**Thermal runaway current of a suspended metal microbridge**

**Statement**

A straight metal bridge of length L hangs between two anchors held at ambient temperature. Let θ(x) be its temperature rise above ambient, κ = kA its thermal conductivity times its cross-section, g ≥ 0 its heat loss to the gas per unit length and per kelvin, and r(1 + aθ) its resistance per unit length, with a > 0. Define

b₁ = g + π²κ/L².

(A) Constant current. A steady state exists if and only if I² r a < b₁. The runaway current is therefore

I_c = √[b₁/(r a)].

(B) Constant voltage. If V is held across the bridge itself, one steady state exists for every V > 0, and its current is less than I_c. The model has no runaway voltage.

**Premises and conventions**

The temperature is uniform over the cross-section. κ, g, r, a and the heat capacity per unit length c are positive constants, except that g may be zero. The drive is switched on at t = 0 with the bridge at ambient and then held constant; this represents a long read pulse. A steady state counts as admissible if the local resistance is positive, 1 + aθ > 0, at every x. The cold resistance is R₀ = rL.

The heat balance per unit length is

c ∂θ/∂t = κ ∂²θ/∂x² − gθ + I² r(1 + aθ), with θ(0) = θ(L) = 0. (1)

**Proof of (A)**

Step 1: the sign of θ. In an admissible steady state, κθ″ − gθ = −I² r(1 + aθ) < 0. Suppose θ had a minimum with θ ≤ 0 at an interior point. There θ″ ≥ 0 and −gθ ≥ 0, so the left side could not be negative. Hence θ > 0 between the anchors.

Step 2: projection. Multiply (1) by sin(πx/L) and integrate over the bridge. Two integrations by parts turn θ″ into −(π²/L²)θ, because both θ and the sine vanish at the anchors. With S = ∫₀ᴸ θ sin(πx/L) dx,

c dS/dt = (I² r a − b₁) S + 2I² r L/π. (2)

In a steady state the left side is zero. Since S > 0 by step 1, the right side is positive whenever I² r a ≥ b₁. No admissible steady state exists there.

Step 3: growth. Write σ = (I² r a − b₁)/c and w = 2I² r L/(πc). Starting from S = 0, equation (2) gives S = w(e^{σt} − 1)/σ for σ ≠ 0 and S = wt for σ = 0. Above the limit S grows exponentially, and at the limit it grows linearly.

Step 4: existence below the limit. For g < I² r a < b₁ put q = √[(I² r a − g)/κ], so that 0 < qL < π. The solution is

θ = [I² r/(κq²)] · [cos(q(x − L/2))/cos(qL/2) − 1], (3)

which is positive between the anchors. For I² r a = g the solution is the parabola I² r x(L − x)/(2κ). For I² r a < g, with m = √[(g − I² r a)/κ], it is

θ = [I² r/(κm²)] · [1 − cosh(m(x − L/2))/cosh(mL/2)].

Both are positive between the anchors. Two solutions at the same current would differ by a function δ with κδ″ + (I² r a − g)δ = 0 and δ = 0 at the anchors. Below the limit this forces δ = 0, because the lowest eigenvalue of −κ d²/dx² with these end conditions is π²κ/L². The steady state is unique, and (A) is proved.

**A wrong attempt: the current limit applied to a voltage drive**

The following argument is WRONG, and so is its answer. It asks for the largest voltage that a long read pulse may have.

W1. At t = 0 the bridge is at ambient, so its resistance is R₀ and its current is V/R₀.

W2. The voltage is constant during the pulse, so the current stays at V/R₀.

W3. By (A), no steady state exists once (V/R₀)² r a ≥ b₁.

W4. Wrong answer: the bridge runs away for every V ≥ V_w, where V_w = I_c R₀ = L√(r b₁/a).

**The symptom**

Let V approach V_w from below. According to the attempt, I approaches I_c, so qL approaches π and the profile (3) grows without bound. The resistance then grows without bound too. At a fixed voltage, Ohm's law sends the current V/R to zero, whereas the attempt has it approach I_c. The two statements contradict each other.

The contradiction is visible before the limit is reached. Take the model bridge specified under "Size of the error" and set V = 0.9 V_w. The attempt assigns it the current 0.9 I_c. At that current the profile (3) gives a resistance of 4.47 R₀. The voltage needed to drive the current through this resistance is 4.02 V_w, not the 0.9 V_w that was applied.

**The faulty line**

The fault is W2. A constant voltage does not fix the current, because the resistance changes with θ. W1 holds at t = 0. W3 uses (A) correctly for a current that is held constant, but here that premise is missing.

**Mended derivation: proof of (B)**

Step 1: the circuit condition. In a steady state charge conservation makes I the same at every x. The voltage condition is

V = I R, R = r ∫₀ᴸ (1 + aθ) dx. (4)

Every steady state under voltage drive is thus also a steady state at its own current I. By (A), that current satisfies I < I_c.

Step 2: resistance as a function of current. Expand the uniform source in sines: 1 = Σ [4/(nπ)] sin(nπx/L), with n = 1, 3, 5, … Let bₙ = g + n²π²κ/L². Solving the steady form of (1) term by term and averaging over the length gives

R/R₀ = 1 + Σ [8/(n²π²)] · I² r a/(bₙ − I² r a), n odd. (5)

For 0 < I < I_c every denominator is positive, and every term increases with I. The term n = 1 diverges as I → I_c.

Step 3: one current for each voltage. By (5), the product I R(I) is continuous and strictly increasing, starts from zero at I = 0 and grows without bound as I → I_c. It takes each positive value V once. This proves (B).

Step 4: no divergence in time. Under voltage drive the solution that starts at ambient keeps θ ≥ 0, since the source I² r is positive. Hence R ≥ R₀. In the projected balance the heating term is I² ∫ r(1 + aθ) sin(πx/L) dx. It is at most I²R = V²/R, and therefore at most V²/R₀. This gives

c dS/dt ≤ −b₁S + V²/R₀, so S ≤ V²/(R₀b₁) at all times. (6)

The quantity S that diverges at constant current above the limit stays bounded at constant voltage.

**Working formulas for the voltage drive**

Let p = gL²/κ and u = qL/2. For I² r a > g, which means 0 < u < π/2, integration of (3) gives

R/R₀ = 1 + [1 + p/(4u²)] · [tan(u)/u − 1], (7)

I² r a L²/κ = p + 4u²,

aV²/(κr) = (p + 4u²)(R/R₀)². (8)

The largest rise, at mid-span, is

θ_max = (1/a)[1 + p/(4u²)] · [1/cos(u) − 1]. (9)

The procedure is to solve (8) for u at the given voltage and then to evaluate the current, (7) and (9).

Without gas loss, p = 0 and R/R₀ = tan(u)/u. Equation (8) becomes aV²/(4κr) = tan²(u), and (9) reduces to

θ_max = (1/a)[√(1 + aV²/(4κr)) − 1].

This expression is finite for every finite voltage.

**Size of the error**

Consider a model metal bolometer bridge with L = 50 µm, a width of 1 µm and a thickness of 100 nm. Its assumed parameters are a thermal conductivity of 15 W/(m K), a cold resistivity of 0.8 Ω µm, a = 0.003 K⁻¹ and g = 0.002 W/(m K). All figures below belong to this model.

The cold resistance is R₀ = 400 Ω, and p = 3.33. The runaway current of (A) is I_c = 0.575 mA. The wrong attempt turns it into a voltage limit V_w = 230 mV.

At V = V_w, equation (8) reads (p + 4u²)(R/R₀)² = p + π², with the root u = 0.717. The steady states at V_w and at twice that voltage are:

| Quantity | V = V_w | V = 2V_w |
|---|---|---|
| Voltage (mV) | 230 | 460 |
| Current from the attempt, V/R₀ (mA) | 0.575 | 1.15 |
| Steady current (mA) | 0.367 | 0.462 |
| Steady current divided by I_c | 0.639 | 0.804 |
| R/R₀ | 1.57 | 2.49 |
| Mid-span rise (K) | 285 | 762 |

At V_w the attempt predicts an unbounded temperature rise. The steady state has a mid-span rise of 285 K. The attempt also overstates the steady current, and with it the electrical power VI, by a factor of 1.57, which equals R/R₀. Doubling the voltage still leaves the current below I_c.

The steady current under voltage drive is compared here with the attempt's V/R₀ as the voltage varies, for the model bridge with its dimensions and material parameters held fixed (R₀ = 400 Ω, p = 3.33). The two agree at low voltage and then separate. The attempt's line crosses I_c at V_w, while the steady current passes V_w smoothly and stays below I_c.

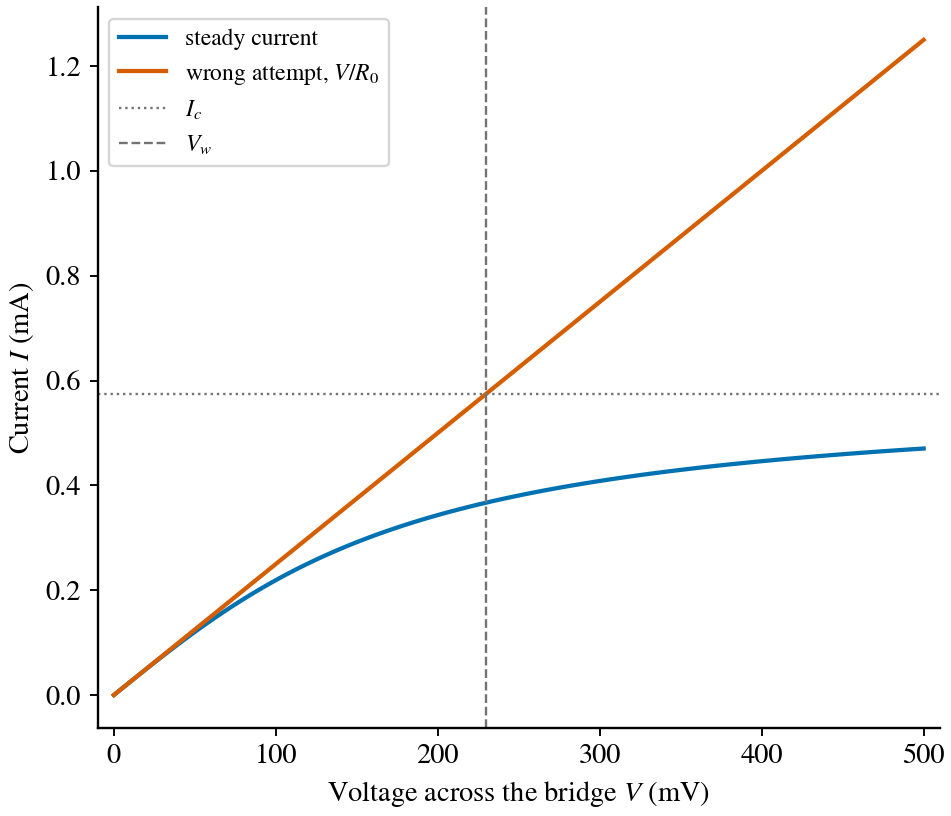

The heat balance confirms the state at V_w. The electrical power is 84.3 µW. Conduction carries 65.5 µW to the two anchors, and the gas removes 18.8 µW.

The error in the voltage limit itself has no finite size: the attempt gives 230 mV, whereas by (B) a steady state exists at every voltage. The limit I_c remains correct for the same bridge when its current is held constant.